# Phosphorus response to pH: what if the surface runs short of nickel?

With equal Tafel slopes for phosphorus and nickel, the mixed potential drops out of the pH response of the deposit composition. I want to know whether that cancellation survives when I drop one assumption: that the nickel concentration at the surface equals its bulk value.

## Conventions and the starting result

I count all partial current densities as positive. The slopes $b$ are positive and given in volts per factor $e$ of current; a slope per decade is $b\ln 10$. I write $\mathrm{pH}=-\log_{10}a_{\mathrm H}$ and measure $E$ against a reference whose potential does not depend on the bath pH. Temperature, bulk composition apart from pH, and stirring are fixed, and the pH at the surface equals that of the bulk.

The two deposition reactions take one electron per P atom (from hypophosphite) and two per Ni atom. Their kinetic currents are

$$i_P=K_P\,a_{\mathrm H}^{m}e^{-E/b_P},\qquad j_{Ni}=K_{Ni}\,e^{-E/b_{Ni}},$$

where $j_{Ni}$ is the nickel current with the bulk nickel concentration at the surface. If the actual nickel current $i_{Ni}$ equals $j_{Ni}$, the atomic ratio is $r=2i_P/j_{Ni}$. Taking the logarithm and differentiating along the mixed potential $E_{mp}(\mathrm{pH})$ gives

$$\frac{d\ln r}{d\,\mathrm{pH}}=-m\ln 10-\left(\frac1{b_P}-\frac1{b_{Ni}}\right)\frac{dE_{mp}}{d\,\mathrm{pH}}.$$

For $b_P=b_{Ni}=b$ this leaves $-m\ln 10$.

## Where the assumption enters

It enters at the step $i_{Ni}=j_{Ni}$. To drop it, I let dissolved nickel diffuse through a stagnant layer of thickness $\delta$, with bulk concentration $c$, surface concentration $c_s$ and diffusion coefficient $D$. I take the nickel reaction as first order in $c_s$. In the steady state

$$i_{Ni}=j_{Ni}\frac{c_s}{c}=i_L\left(1-\frac{c_s}{c}\right),\qquad i_L=\frac{2FDc}{\delta}.$$

Eliminating $c_s$ gives

$$i_{Ni}=\frac{j_{Ni}\,i_L}{j_{Ni}+i_L}.$$

I define $\theta=i_{Ni}/i_L$, so that $c_s/c=1-\theta$. Since $i_L$ does not depend on pH,

$$d\ln i_{Ni}=(1-\theta)\,d\ln j_{Ni}.$$

Phosphorus deposition stays under kinetic control, with hypophosphite at its bulk concentration. The response becomes

$$\frac{d\ln r}{d\,\mathrm{pH}}=-m\ln 10-\left(\frac1{b_P}-\frac{1-\theta}{b_{Ni}}\right)\frac{dE_{mp}}{d\,\mathrm{pH}}.$$

At $\theta=0$ I recover the starting result. With equal slopes, however, a term remains:

$$\frac{d\ln r}{d\,\mathrm{pH}}=-m\ln 10-\frac{\theta}{b}\,\frac{dE_{mp}}{d\,\mathrm{pH}}.$$

So the mixed potential is back, and I need its slope.

## The slope of the mixed potential

I take hypophosphite oxidation as the anodic reaction, of order $q$ in hydroxide and with slope $b_a$. At fixed temperature and water activity, hydroxide activity is inversely proportional to $a_{\mathrm H}$, hence

$$i_a=K_a\,10^{\,q\,\mathrm{pH}}e^{E/b_a}.$$

In this model nickel and phosphorus deposition are the cathodic reactions that consume its electrons, so $i_a=i_{Ni}+i_P$ at $E_{mp}$. Let $f=i_P/(i_{Ni}+i_P)$ be the phosphorus share of the cathodic current. From $r=2i_P/i_{Ni}$ it follows that $f=r/(2+r)$.

Writing $s=dE_{mp}/d\,\mathrm{pH}$, I differentiate the logarithm of the balance:

$$q\ln 10+\frac{s}{b_a}=-(1-f)(1-\theta)\frac{s}{b}-f\left(m\ln 10+\frac{s}{b}\right).$$

Solving for $s$,

$$s=-\frac{(q+fm)\ln 10}{\dfrac1{b_a}+\dfrac{1-(1-f)\theta}{b}}.$$

For positive $q$ and $m$ the potential falls as pH rises.

## The first correction

I insert $s$ into the extra term and keep the first power of $\theta$:

$$\boxed{\frac{d\ln r}{d\,\mathrm{pH}}=-m\ln 10+\theta\,\frac{(q+fm)\ln 10}{1+b/b_a}+O(\theta^2)}$$

The sign makes sense to me. Raising the pH speeds up the anodic reaction and lowers $E_{mp}$. That shift multiplies both kinetic currents by the same factor, but nickel loses part of its gain to a more depleted surface. Phosphorus keeps the whole factor. The correction therefore opposes the fall of phosphorus content with pH.

Without the expansion, the correction is

$$\Delta=\theta\,\frac{(q+fm)\ln 10}{1+b/b_a-(1-f)\theta}.$$

Its denominator is smaller than the first-order one, so the first-order term underestimates $\Delta$.

## Size in a nickel bath with equal slopes

I use a model bath with these operating data:

- dissolved nickel: 100 mol/m³
- nickel partial current density: 10 mA/cm²
- atomic fraction of P in the deposit: 0.15

The remaining parameters are assumed:

- $D$ = 2 × 10⁻⁹ m²/s and $\delta$ = 50 µm
- common cathodic slope $b$ = 60 mV and anodic slope $b_a$ = 80 mV
- reaction orders $m$ = 0.3 and $q$ = 0.5

The steps are then:

1. The limiting current density is $i_L$ = 77.2 mA/cm², so $\theta$ = 0.130.
2. The composition gives $r$ = 0.176 and $f$ = 0.0811.
3. At $\theta=0$ the mixed potential would move by −41.4 mV per pH unit; at the actual $\theta$ it moves by −44.4 mV per pH unit.

| Contribution to $d\ln r/d\,\mathrm{pH}$ | Value |
|---|---|
| Starting result, $-m\ln 10$ | −0.691 |
| First-order correction | 0.0894 |
| Correction without expansion, $\Delta$ | 0.0959 |
| Response including $\Delta$ | −0.595 |

The first-order correction removes 12.9 % of the response predicted by the starting result. The unexpanded correction removes 13.9 %.

The response $d\ln r/d\,\mathrm{pH}$ is plotted against $\theta$ with and without the expansion, at fixed $f$ = 0.0811, $m$ = 0.3, $q$ = 0.5, $b$ = 60 mV and $b_a$ = 80 mV. The two curves start together at the starting result and are still close at the $\theta$ of the model bath, but they separate as nickel approaches its limiting current. Without the expansion the response changes sign at $\theta$ = 0.66, beyond which the phosphorus content rises with pH.

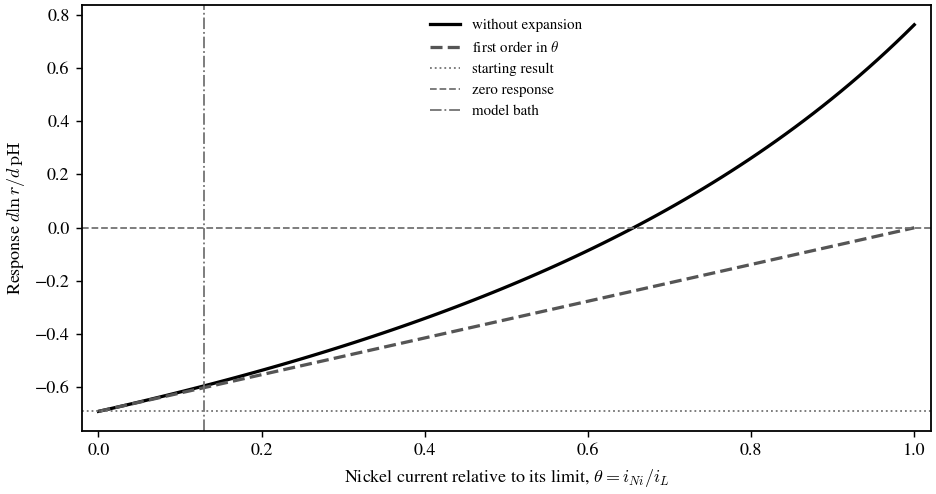

## What this does to a composition

For a finite pH step $x$, I set $u=[E_{mp}(x)-E_{mp}(0)]/b$ and keep $\theta$ and $f$ at their values before the step. The factor $e^{-u}$ cancels between the two kinetic currents, leaving

$$\frac{r(x)}{r(0)}=10^{-mx}\left[1-\theta+\theta e^{-u}\right].$$

The current balance fixes $u$:

$$e^{\,qx\ln 10+ub/b_a}=\frac{(1-f)e^{-u}}{1-\theta+\theta e^{-u}}+f\,10^{-mx}e^{-u}.$$

For a rise of 0.5 pH units I find $u$ = −0.373. The model deposit goes from 15 at.% P to 11.7 at.% P. The starting result would have given 11.1 at.% P.

My conclusion for this bath: equal Tafel slopes cancel the mixed potential from the kinetic currents, but not from the nickel supply. At fixed nickel current, $\theta=i_{Ni}\delta/(2FDc)$. With the composition and the kinetic parameters also fixed, halving the dissolved nickel or doubling the diffusion layer doubles the first-order correction.